\section*{Critical thickness of a first silicide for the appearance of a second}

\textbf{Premises.} Planar stack: metal M $|$ phase 1 $|$ phase 2 $|$ Si, at constant temperature.
\begin{itemize}
\item Phase $i$ is $\mathrm{M}_{r_i}\mathrm{Si}$ with $r_1>r_2>0$. In both phases M is mobile and Si immobile.
\item $n_i$: Si atoms per area bound in phase $i$. Thickness $x_i=v_i n_i$, with $v_i$ the volume of phase $i$ per Si atom.
\item $j_i$: flux of M atoms through phase $i$, positive toward Si. Growth is quasi-steady, so $j_i$ is uniform across the layer.
\item $C_i>0$: equilibrium concentration of M in phase $i$ at its metal-side boundary minus that at its silicon-side boundary, each set by the neighbouring phase. This small difference drives diffusion; atom balances use the nominal compositions.
\item A vanishingly thin layer of phase 2 forms without a nucleation barrier. Phase 2 ``appears'' if this layer grows.
\end{itemize}

\subsection*{Problem 1. Flux through one layer}
A layer of thickness $x$ and diffusivity $D$ has linear interface kinetics with rate constants $k_a$ (metal side) and $k_b$ (silicon side). Find the flux $j$.

\textbf{Solution.} Let $c_a,c_b$ be the actual concentrations of M just inside the layer, and $c_a^{\rm eq},c_b^{\rm eq}$ their equilibrium values. The same flux passes three steps in series:
\begin{equation}
j=k_a(c_a^{\rm eq}-c_a),\qquad j=\frac{D}{x}(c_a-c_b),\qquad j=k_b(c_b-c_b^{\rm eq}).
\end{equation}
Solve each for its concentration difference and add; $c_a$ and $c_b$ cancel:
\begin{equation}
j\left(\frac1{k_a}+\frac{x}{D}+\frac1{k_b}\right)=c_a^{\rm eq}-c_b^{\rm eq}=C.
\end{equation}
With $1/k=1/k_a+1/k_b$,
\begin{equation}
j=\frac{kC}{1+xk/D}.
\label{flux}
\end{equation}
The flux falls monotonically with $x$. Its upper bound $kC$ is reached at $x=0$.

\subsection*{Problem 2. Which flux ratio lets phase 2 grow?}
Both phases are present. Find $dn_1/dt$ and $dn_2/dt$ from $j_1$ and $j_2$.

\textbf{Solution.} Si is immobile, so no silicide forms at the boundary M $|$ phase 1; the metal there supplies $j_1$.

Boundary 1$|$2: the excess $j_1-j_2$ converts phase 2 into phase 1. Each Si atom converted takes up $r_1-r_2$ atoms of M:
\begin{equation}
\frac{dn_1}{dt}=\frac{j_1-j_2}{r_1-r_2}.
\label{n1}
\end{equation}
Boundary 2$|$Si: the flux $j_2$ binds fresh Si at the rate $j_2/r_2$. Phase 2 gains this and loses what (\ref{n1}) converts:
\begin{equation}
\frac{dn_2}{dt}=\frac{j_2}{r_2}-\frac{j_1-j_2}{r_1-r_2}
=\frac{r_1j_2-r_2j_1}{r_2(r_1-r_2)}.
\label{n2}
\end{equation}
Check: $r_1\,dn_1/dt+r_2\,dn_2/dt=j_1$, the metal supplied. Since $r_1>r_2$, phase 2 grows if and only if
\begin{equation}
j_2>g\,j_1,\qquad g=\frac{r_2}{r_1}.
\label{crit}
\end{equation}

\subsection*{Problem 3. Critical thickness}
For which $x_1$ does a vanishingly thin layer of phase 2 grow?

\textbf{Solution.} Apply (\ref{flux}) to each phase, with its own $k_i$, $D_i$, $C_i$. At $x_2=0$ phase 2 carries $j_2=k_2C_2$. Condition (\ref{crit}) becomes
\begin{equation}
k_2C_2>\frac{g\,k_1C_1}{1+x_1k_1/D_1}
\quad\Longleftrightarrow\quad
1+\frac{x_1k_1}{D_1}>\frac{g\,k_1C_1}{k_2C_2}.
\end{equation}
Hence phase 2 appears for
\begin{equation}
x_1>x_c=\frac{D_1}{k_1}\left(\frac{g\,k_1C_1}{k_2C_2}-1\right)
=\frac{g\,D_1C_1}{k_2C_2}-\frac{D_1}{k_1}.
\label{xc}
\end{equation}
\begin{itemize}
\item If $x_c<0$, phase 2 grows from the start, at $x_1=0$.
\item If $x_c>0$ and $x_1\le x_c$, a phase 2 layer of any thickness $x_2>0$ shrinks, because $j_2<k_2C_2\le g j_1$.
\item For $k_2\to\infty$ at fixed other parameters, $x_c\to-D_1/k_1<0$. The delay therefore requires a finite interface rate constant of phase 2.
\end{itemize}

\subsection*{Problem 4. How thick can phase 2 grow at given $x_1$?}
Let $x_1>x_c>0$, with metal still present. Find the thickness $x_2^*$ at which phase 2 neither grows nor shrinks.

\textbf{Solution.} Set $j_2=gj_1$ with (\ref{flux}) for both layers:
\begin{equation}
k_2C_2\left(1+\frac{x_1k_1}{D_1}\right)=g\,k_1C_1\left(1+\frac{x_2^*k_2}{D_2}\right).
\end{equation}
Solve for $x_2^*$ and insert (\ref{xc}):
\begin{equation}
x_2^*=\frac{D_2C_2}{g\,D_1C_1}\,(x_1-x_c).
\label{x2}
\end{equation}
Since $j_2$ falls with $x_2$, a thinner layer grows and a thicker one shrinks. The balance thickness starts from zero at $x_1=x_c$ and rises linearly with $x_1$.

\subsection*{Problem 5. Time and metal needed to reach $x_c$}
Phase 1 grows alone on Si from $x_1=0$ at $t=0$. Find the time to reach thickness $X$ and the metal thickness $h$ consumed.

\textbf{Solution.} The silicon-side neighbour is now Si instead of phase 2. The rate constant and the concentration difference therefore get their own symbols, $k_s$ and $C_s$. Each Si atom bound takes $r_1$ atoms of M:
\begin{equation}
\frac{dx_1}{dt}=\frac{v_1}{r_1}\,\frac{k_sC_s}{1+x_1k_s/D_1}.
\end{equation}
Separate and integrate from 0 to $X$:
\begin{equation}
t(X)=\frac{r_1}{v_1C_s}\left(\frac{X}{k_s}+\frac{X^2}{2D_1}\right).
\label{time}
\end{equation}
The layer holds $r_1X/v_1$ atoms of M per area. With $v_{\rm M}$ the volume per atom in the metal,
\begin{equation}
h(X)=\frac{r_1v_{\rm M}}{v_1}\,X.
\label{metal}
\end{equation}

\subsection*{Problem 6. CoSi behind Co$_2$Si}
Take the stack Co $|$ Co$_2$Si $|$ CoSi $|$ Si, with Co assumed to be the mobile species in both silicides. All parameters are assumed values of a model stack at one fixed temperature:
\begin{itemize}
\item Co$_2$Si next to CoSi: $D_1=$ 200 nm$^2$/s, $k_1=$ 10 nm/s, $C_1=$ 1 nm$^{-3}$.
\item CoSi: $D_2=$ 100 nm$^2$/s, $k_2=$ 2.5 nm/s, $C_2=$ 0.5 nm$^{-3}$.
\item Co$_2$Si next to Si: $k_s=$ 10 nm/s, $C_s=$ 1.2 nm$^{-3}$, and the same $D_1$.
\item Volumes: $v_1=$ 0.033 nm$^3$ per Si atom in Co$_2$Si, $v_{\rm Co}=$ 0.011 nm$^3$ per atom in Co.
\end{itemize}
(a) Find $x_c$ and the time to reach it. (b) When does CoSi appear for Co films of 20 nm and 80 nm on thick Si? (c) Find $x_2^*$ at $x_1=$ 80 nm with Co still present.

\textbf{Solution.} (a) Here $r_1=2$ and $r_2=1$, so $g=1/2$. Equations (\ref{n1}) and (\ref{n2}) reduce to
\begin{equation}
\frac{dn_1}{dt}=j_1-j_2,\qquad \frac{dn_2}{dt}=2j_2-j_1.
\label{co}
\end{equation}
At $x_1=0$ CoSi would need a flux above $gk_1C_1=$ 5 nm$^{-2}$s$^{-1}$, but it can carry at most $k_2C_2=$ 1.25 nm$^{-2}$s$^{-1}$. It is suppressed at first. From (\ref{xc}),
\begin{equation}
x_c=\frac{D_1}{k_1}\left(\frac{k_1C_1}{2k_2C_2}-1\right),
\end{equation}
which gives $x_c=$ 60 nm. Equation (\ref{time}) with $X=x_c$ gives 758 s, provided the Co lasts that long.

The plot below compares the flux $gj_1$ that a vanishingly thin CoSi layer needs in order to grow with the flux $k_2C_2$ that it can carry, while Co is present and with $D_1=$ 200 nm$^2$/s, $k_1=$ 10 nm/s, $C_1=$ 1 nm$^{-3}$, $k_2=$ 2.5 nm/s and $C_2=$ 0.5 nm$^{-3}$ held fixed. The needed flux falls as Co$_2$Si thickens and meets the available flux at $x_c=$ 60 nm; only to the right of this crossing can CoSi grow.

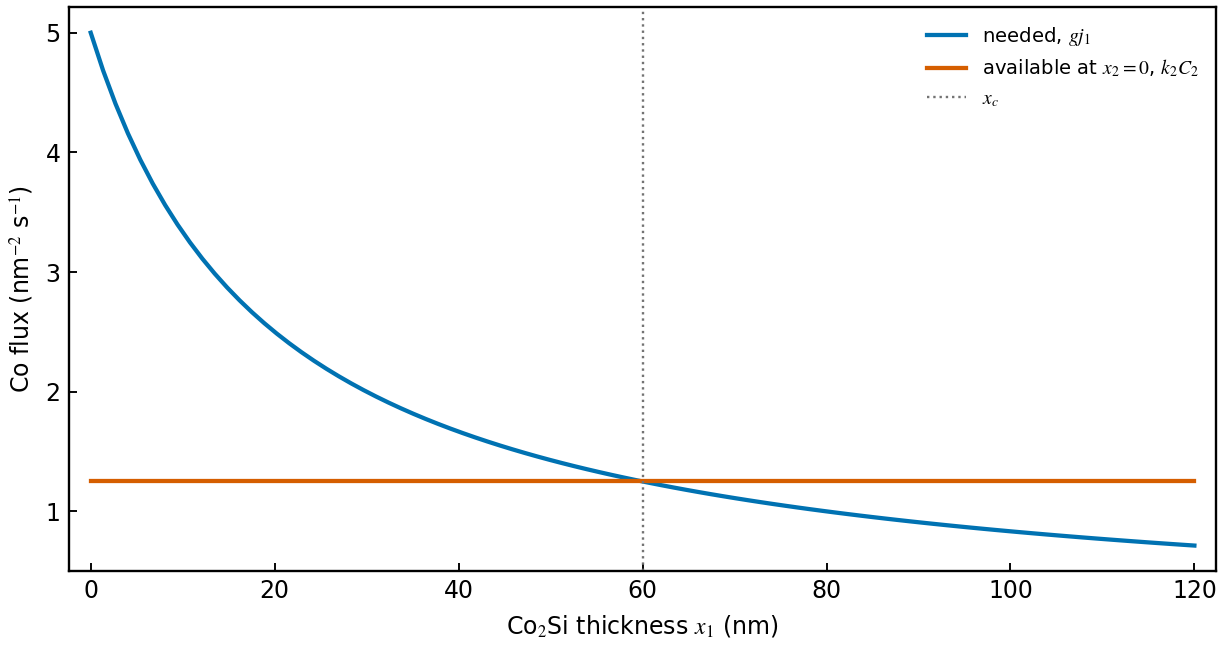

(b) By (\ref{metal}), reaching $x_c$ consumes 40 nm of Co.

\emph{Film of 80 nm.} Co remains when Co$_2$Si reaches $x_c$. CoSi appears once Co$_2$Si exceeds this thickness, while 40 nm of Co is left.

\emph{Film of 20 nm.} The Co runs out at a Co$_2$Si thickness of 30 nm, below $x_c$. The supply stops, so $j_1=0$ in the quasi-steady state, and (\ref{co}) becomes
\begin{equation}
\frac{dn_1}{dt}=-j_2<0,\qquad \frac{dn_2}{dt}=2j_2>0.
\end{equation}
CoSi now appears although $x_1<x_c$, and it grows at the expense of Co$_2$Si. The threshold (\ref{xc}) thus applies while metal is present; exhaustion of the metal removes it.

(c) Equation (\ref{x2}) gives $x_2^*=$ 10 nm. Behind 80 nm of Co$_2$Si, a thinner CoSi layer grows and a thicker one shrinks.